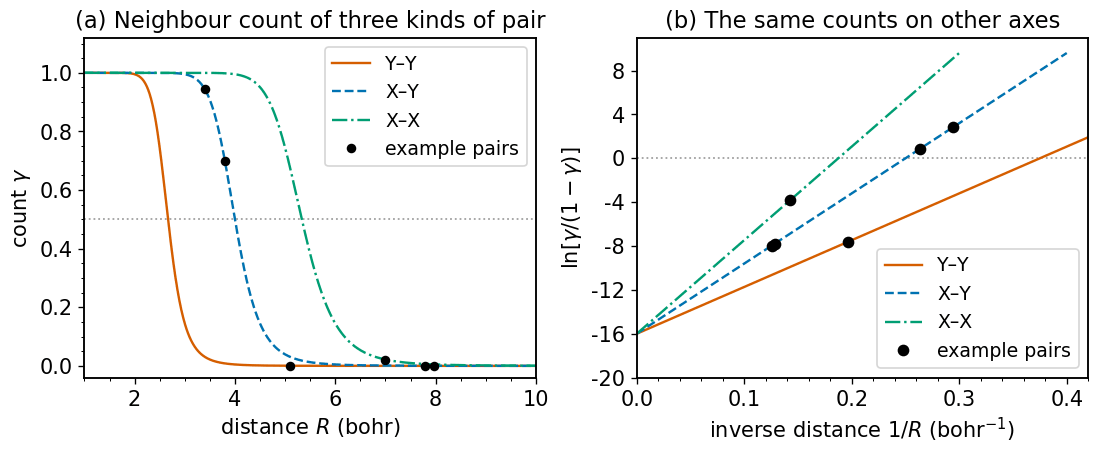

**Problem.** In the D3 dispersion correction, an atom's coordination number is a sum of fractional neighbour counts, one for each other atom:

$$\gamma(R)=\frac{1}{1+\exp[-k(R_0/R-1)]}$$

Here $R$ is the interatomic distance, $R_0$ a length set by the pair's covalent radii, and $k$ a dimensionless steepness. The curves are computed from this formula for two model species, X and Y, with round-number radii.

1. Estimate $k$ from the X–X curve in panel (a).
2. Determine it more sharply from panel (b).
3. The Y–Y curve falls more steeply than the X–X curve. Does it have a larger $k$?

**Solution**

**1. From the width of the step.** The exponent vanishes at $R=R_0$, so the dotted line at one half marks $R_0\approx5.3$ bohr for X–X. The same curve passes 0.8 near 4.9 bohr and 0.2 near 5.8 bohr. Solving the formula for the exponent gives

$$\ln\frac{\gamma}{1-\gamma}=k\left(\frac{R_0}{R}-1\right).$$

Between the two readings, the left side changes by $2\ln4=2.77$. Hence

$$k\approx\frac{2.77}{5.3\,(1/4.9-1/5.8)}\approx16.5.$$

This is a fragile number: replacing 4.9 by 4.8 or 5.0 bohr moves it to about 15 or 19.

**2. From the tail.** The logarithm is linear in $1/R$, with slope $kR_0$ and intercept $-k$. Follow the teal line in panel (b) to the left edge and read its height there. The magnitude is $k$, with no need to know $R_0$.

The gain in precision comes from counts that panel (a) cannot resolve. Three of its black points lie on the baseline, apparently at zero; in panel (b) they sit near $-8$, well within the range that fixes the lines.

As a check on your reading, the left edge is the limit $R\to\infty$, where $\gamma\approx e^{-k}$. You should obtain $1.1\times10^{-7}$.

**3. Comparing the pairs.** Look at where the other two lines reach the left edge of panel (b). Their intercepts answer the question: $k$ is common to all three pairs, and only $R_0$ differs. Differentiating $\gamma$ at its midpoint shows how this produces different steepnesses:

$$\left.\frac{d\gamma}{dR}\right|_{R_0}=-\frac{k}{4R_0}.$$

The Y–Y midpoint lies at half the X–X distance, so its slope there is twice as large. Plotted against $R/R_0$, all three curves would coincide.

**Result.** One parameter controls both the relative width of the step and the count left at infinite separation. Within this formula, the two cannot be tuned separately: broadening the step by lowering $k$ also raises the residual count, and does so exponentially.